\section*{Pull-in of two standing pillars by their menisci}

\textbf{Lecturer:} Two round pillars of radius $r$, height $H$ and Young's modulus $E$ stand upright on a rigid floor, their axes a pitch $P$ apart. Liquid of surface tension $\gamma$ and density $\rho_\ell$ meets their side walls just below the tips at contact angle $\theta$, measured through the liquid. When $H$ reaches the value $H_c$ given by
\begin{equation}
H_c^3=\frac{3Er^2P^2}{64\,\gamma\cos^2\theta},
\label{eq:result}
\end{equation}
the pillars lose their stable separated state and pull in.

\textbf{Student:} Under what conditions?

\textbf{Lecturer:} Let $s$ be the distance between the axes at the tips, and let $q=\sqrt{\rho_\ell g/\gamma}$, so that $1/q$ is the capillary length. I work to leading order in $r\ll s\ll 1/q$. Pull-in will turn out to happen at $s=P/2$. Since the pillars touch at $s=2r$, the pitch must be well above $4r$, and it must be well below $1/q$. The liquid is connected to a large reservoir at fixed level, the pillars bend elastically with small slope, and the liquid's downward pull on each pillar is well below its buckling load. I shall turn that last condition into a bound.

\subsection*{First derivation: balance of forces}

\textbf{Student:} Start with one pillar. If the liquid wets it well, the surface is steep at the wall. How can you use a small-slope equation?

\textbf{Lecturer:} I use it away from the wall. At distance $R\gg r$ from the axis the height $h$ above the reservoir level obeys $\gamma\nabla^2h=\rho_\ell g h$. The decaying axisymmetric solution is
\begin{equation}
h=Q\,K_0(qR),\qquad h'\simeq-\frac{Q}{R}\quad (r\ll R\ll 1/q),
\end{equation}
where $K_0$ is a modified Bessel function. To find $Q$, balance the vertical forces on the liquid between the wall and a circle of radius $R$ in that range. The wall pulls it up with $2\pi r\gamma\cos\theta$. The surface outside pulls it down with $2\pi R\gamma\,(Q/R)=2\pi\gamma Q$. The weight lifted inside the circle vanishes relative to these forces as $qR\to0$. Hence
\begin{equation}
Q=r\cos\theta ,
\end{equation}
with no restriction to small slope at the wall.

\textbf{Student:} Now the second pillar. Both menisci rise. Where does a sideways force come from?

\textbf{Lecturer:} Put the axes at $x=\pm s/2$ and cut everything with the plane $x=0$. Consider all that lies at $x>0$: one pillar, its liquid and its surface. By mirror symmetry $\partial h/\partial x=0$ on the cut, so surface tension acts there along $x$. The cut edge has length $\sqrt{1+h_y^2}\,dy$, with $h_y=\partial h/\partial y$, while the flat surface far away pulls back with $\gamma\,dy$. Liquid at height $z$ above the reservoir level has gauge pressure $-\rho_\ell gz$, which adds a pull $\rho_\ell gh^2/2$ per unit length of the cut. Below the reservoir level the hydrostatic forces on the cut and on the far side cancel. The net pull toward the other pillar is therefore
\begin{equation}
F=\int_{-\infty}^{\infty}\left[\gamma\left(\sqrt{1+h_y^2}-1\right)+\frac{\rho_\ell g h^2}{2}\right]dy .
\end{equation}
A liquid at rest exerts no shear on the floor, so the foot of the pillar must hold this force.

\textbf{Student:} And the surface on the cut?

\textbf{Lecturer:} To leading order in $r/s$ the two far fields add, giving $h=2QK_0(qR)$ with $R^2=y^2+s^2/4$. For $qs\ll1$ the slope is $h_y=-2Qy/R^2$ where $R\ll1/q$. Its magnitude is at most $2Q/s$, so the square root may be expanded:
\begin{equation}
F=\frac{\gamma}{2}\int_{-\infty}^{\infty}\frac{4Q^2y^2}{(y^2+s^2/4)^2}\,dy
=\frac{2\pi\gamma Q^2}{s}
=\frac{2\pi\gamma r^2\cos^2\theta}{s}.
\label{eq:force}
\end{equation}

\textbf{Student:} You dropped the pressure term.

\textbf{Lecturer:} It equals $2\gamma Q^2q^2\int K_0^2(qR)\,dy$. Since $K_0$ decreases and $R\ge|y|$, this is at most
\begin{equation}
2\gamma Q^2q\int_{-\infty}^{\infty}K_0^2(|t|)\,dt=\pi^2\gamma Q^2q .
\end{equation}
Divided by the force in \eqref{eq:force}, the bound is $\pi qs/2$, which tends to zero with $qs$.

\textbf{Student:} Then how far does a pillar bend?

\textbf{Lecturer:} Below its contact line the pressure around an upright pillar is the same on all sides at a given height. The sideways load therefore acts near the contact line, which I place at the tip. With deflection $w(z)$ and a clamped foot,
\begin{equation}
EI\,w''=F(H-z),\qquad w(0)=w'(0)=0,\qquad I=\frac{\pi r^4}{4}.
\end{equation}
Integrating twice gives $w=F(3Hz^2-z^3)/(6EI)$. The tip deflection is $\delta=FH^3/(3EI)$, so the stiffness is
\begin{equation}
k=\frac{F}{\delta}=\frac{3\pi Er^4}{4H^3}.
\label{eq:stiffness}
\end{equation}

\textbf{Student:} So I set $k\delta$ equal to the force at distance $P$.

\textbf{Lecturer:} Both tips move inward, so $s=P-2\delta$. Write $C=2\pi\gamma r^2\cos^2\theta$. Equilibrium requires
\begin{equation}
k\,\delta(P-2\delta)=C .
\end{equation}
The left side has its maximum, $kP^2/8$, at $\delta=P/4$. For $C<kP^2/8$ this equation has two roots. The one with smaller $\delta$ has $s>P/2$ and is an equilibrium. There the elastic force grows faster with $\delta$ than the attraction, so it resists a symmetric displacement. For $C$ just below $kP^2/8$ the other root lies near $s=P/2$ and is an equilibrium too. At $C=kP^2/8$ the two merge. For larger $C$ the attraction exceeds the elastic force throughout the range of \eqref{eq:force}. The threshold is
\begin{equation}
2\pi\gamma r^2\cos^2\theta=\frac{3\pi Er^4P^2}{32H_c^3},
\end{equation}
and solving for $H_c^3$ gives \eqref{eq:result}.

\textbf{Student:} If one pillar were rigid, would the answer change?

\textbf{Lecturer:} Yes. Then $s=P-\delta$, the maximum of $k\delta(P-\delta)$ is $kP^2/4$, and the critical $H^3$ doubles.

Both curves peak at $s=P/2$, and the peak is the pull-in height: just below it there are two equilibrium distances, above it none. Plotted is the height at which the forces balance at tip distance $s$, with $E$, $r$, $P$, $\gamma$ and $\theta$ held fixed and $H_c$ taken from \eqref{eq:result} in both cases. Making one pillar rigid raises the peak but leaves it at the same distance.

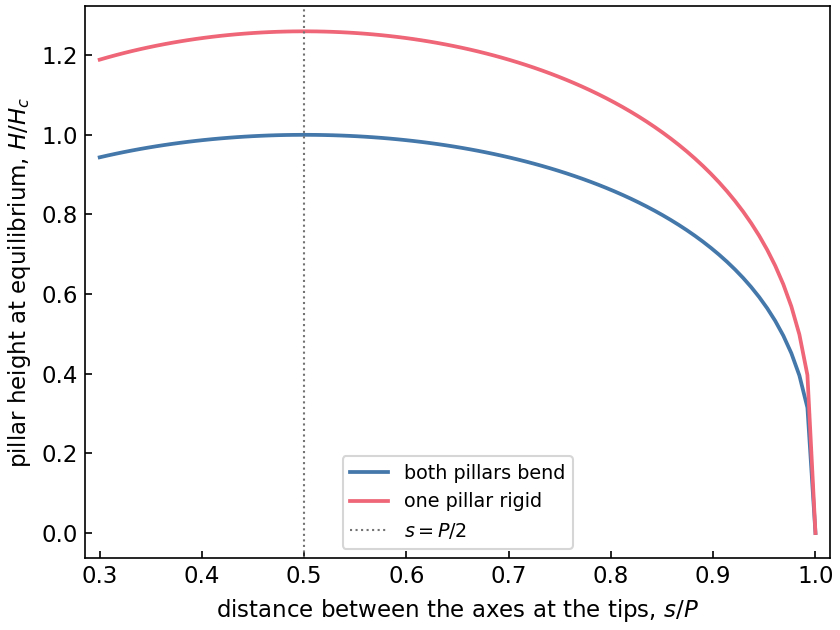

\subsection*{Second derivation: minimum of free energy}

\textbf{Student:} I want a check that does not use your cut or your force.

\textbf{Lecturer:} Then let us use free energy. Put $\lambda=\cos\theta$. Up to a constant, the free energy of the liquid is
\begin{equation}
G=\gamma A_{\mathrm{surface}}+G_{\mathrm{gravity}}-\gamma\lambda A_{\mathrm{wet}},
\end{equation}
where $A_{\mathrm{wet}}$ is the wetted area of the side walls. The last term follows from Young's law. Close to one pillar, at $R\ll1/q$, gravity drops out and the terms to minimise are
\begin{equation}
2\pi\gamma\int_r R\sqrt{1+h'^2}\,dR-2\pi r\gamma\lambda\,h(r).
\end{equation}
The integrand does not contain $h$ itself, so $Rh'/\sqrt{1+h'^2}$ is constant. Varying the contact height $h(r)$ fixes that constant at $-r\lambda$. Far from the wall the slope is thus $-r\lambda/R$. Under gravity the minimising surface continues as $r\lambda K_0(qR)$.

\textbf{Student:} With two pillars you would still have to integrate the energy of a complicated surface.

\textbf{Lecturer:} There is a way around it. Hold the pillars fixed and change $\lambda$. The surface shape is already stationary, so its change contributes nothing to first order:
\begin{equation}
\frac{dG}{d\lambda}=-\gamma A_{\mathrm{wet}} .
\end{equation}
To leading order in $r/s$, each pillar's meniscus is lifted by its neighbour's far field, $r\lambda K_0(qs)$. The two walls together gain the wetted area $4\pi r^2\lambda K_0(qs)$. At $\lambda=0$ the surface is flat and there is no interaction. Integration from there gives
\begin{equation}
G_{\mathrm{int}}=-4\pi\gamma r^2K_0(qs)\int_0^{\cos\theta}\lambda\,d\lambda
=-2\pi\gamma r^2\cos^2\theta\,K_0(qs).
\end{equation}
For $qs\ll1$, $K_0(qs)=-\ln(qs)+\mathrm{constant}$, so $G_{\mathrm{int}}=C\ln s+\mathrm{constant}$, with the same $C$ as before. The energy falls as $s$ falls, which means attraction.

\textbf{Student:} Would a non-wetting liquid repel them?

\textbf{Lecturer:} No. Its $\cos\theta$ is negative, but the square is positive. Two equal depressions attract as two equal rises do.

\textbf{Student:} And the stiffness, without solving the beam equation?

\textbf{Lecturer:} At distance $x$ from the neutral plane the strain has magnitude $|xw''|$. Integrating $E(xw'')^2/2$ over the round cross-section gives $EIw''^2/2$ per unit length, with $I=\int x^2\,dA=\pi r^4/4$. For a clamped foot, integration by parts gives $\delta=\int_0^H(H-z)w''\,dz$. The Cauchy--Schwarz inequality then yields
\begin{equation}
\delta^2\le\frac{H^3}{3}\int_0^H w''^2\,dz,
\qquad
\frac{EI}{2}\int_0^H w''^2\,dz\ge\frac{3EI}{2H^3}\,\delta^2 .
\end{equation}
Equality holds for $w''\propto H-z$. The least bending energy at tip deflection $\delta$ is therefore $k\delta^2/2$ with $k=3EI/H^3$.

\textbf{Student:} Must the pillars bend equally? You assumed mirror symmetry before.

\textbf{Lecturer:} Here they may bend by different inward amounts $\delta_1$ and $\delta_2$. Up to a constant, the total energy is
\begin{equation}
U=\frac{k}{2}\left(\delta_1^2+\delta_2^2\right)+C\ln(P-\delta_1-\delta_2).
\end{equation}
Stationarity gives $k\delta_1=k\delta_2=C/s$, so the deflections are equal in equilibrium and
\begin{equation}
s(P-s)=\frac{2C}{k}.
\label{eq:stationary}
\end{equation}
The matrix of second derivatives is
\begin{equation}
\begin{pmatrix}k-C/s^2&-C/s^2\\-C/s^2&k-C/s^2\end{pmatrix},
\end{equation}
with eigenvalues $k$, for a common sideways shift of both tips, and $k-2C/s^2$, for approach. The equilibrium is stable while $s^2>2C/k$. Stability ends at $s^2=2C/k$, which with \eqref{eq:stationary} gives $s=P/2$ and $k=8C/P^2$. Substituting $k$ and $C$,
\begin{equation}
\frac{3\pi Er^4}{4H_c^3}=\frac{16\pi\gamma r^2\cos^2\theta}{P^2},
\end{equation}
which is again \eqref{eq:result}.

\subsection*{The downward pull}

\textbf{Student:} The wall lifts liquid, so the liquid pulls the pillar down. A slender column under a downward load bends more easily. Where is that in your stiffness?

\textbf{Lecturer:} It is left out, so let us bound it for a wetting liquid. The load at the tip is $N=2\pi r\gamma\cos\theta$. Bending lowers the tip by $\frac12\int w'^2dz$, so the load subtracts $\frac N2\int w'^2dz$ from the bending energy. Because $w'(0)=0$, Wirtinger's inequality gives $\int w'^2dz\le(4H^2/\pi^2)\int w''^2dz$. The energy, and with it the stiffness, falls by at most the fraction
\begin{equation}
\nu=\frac{4NH^2}{\pi^2EI}=\frac{32\,\gamma\cos\theta\,H^2}{\pi^2Er^3},
\end{equation}
which is the load divided by the Euler buckling load.

\textbf{Student:} How does that limit the error in the height?

\textbf{Lecturer:} Let $\nu_c$ be $\nu$ at $H_c$, with $\nu_c<1$. At $H=H_c(1-\nu_c)^{1/3}$ the unloaded stiffness is larger than at $H_c$ by the factor $1/(1-\nu_c)$. The load removes at most the fraction $\nu_c$ of it, so the pair is still stable. The same argument covers all smaller heights. With the downward load included, the pull-in height lies between $H_c(1-\nu_c)^{1/3}$ and $H_c$.

\textbf{Student:} Put in numbers for oxide pillars in an alcohol.

\textbf{Lecturer:} Take a model pair of oxide pillars with $r=$ 0.5 $\mu$m and $P=$ 6 $\mu$m. I assume a modulus of 70 GPa, a surface tension of 0.02 N/m, a liquid density of 800 kg/m$^3$ and $\cos\theta=$ 0.9. With $g=$ 9.81 m/s$^2$ the capillary length is 1.60 mm, more than a hundred times the pitch. Equation \eqref{eq:result} gives $H_c=$ 122 $\mu$m. At pull-in each tip has moved by $P/4=$ 1.50 $\mu$m, and its slope $3P/(8H_c)$ is 0.0184. The load ratio is $\nu_c=$ 0.0995, so the bound places the model's pull-in height between 118 $\mu$m and 122 $\mu$m.

\subsection*{What each route assumes}

\textbf{Student:} Which premises do the two routes share?

\textbf{Lecturer:} Both take $r\ll s\ll1/q$, a fixed reservoir level, contact lines close to the tips, small bending slopes, a rigid floor, linear elasticity and $\nu_c\ll1$. Both treat the pillars as upright when finding the shape of the liquid surface.

\textbf{Student:} And where do they differ?

\textbf{Lecturer:} The force route assumes mechanical equilibrium and mirror symmetry. It needs the same actual contact angle on both pillars, but not that this angle minimises a free energy. It finds pull-in as the merging of two symmetric equilibria.

The energy route assumes that the contact lines slide reversibly at the Young angle, so that a free energy exists and its derivative with respect to $\cos\theta$ is the wetted-area term. It does not impose equal deflections, and it finds pull-in as the loss of a minimum against every small pair of tip displacements along the line joining the pillars.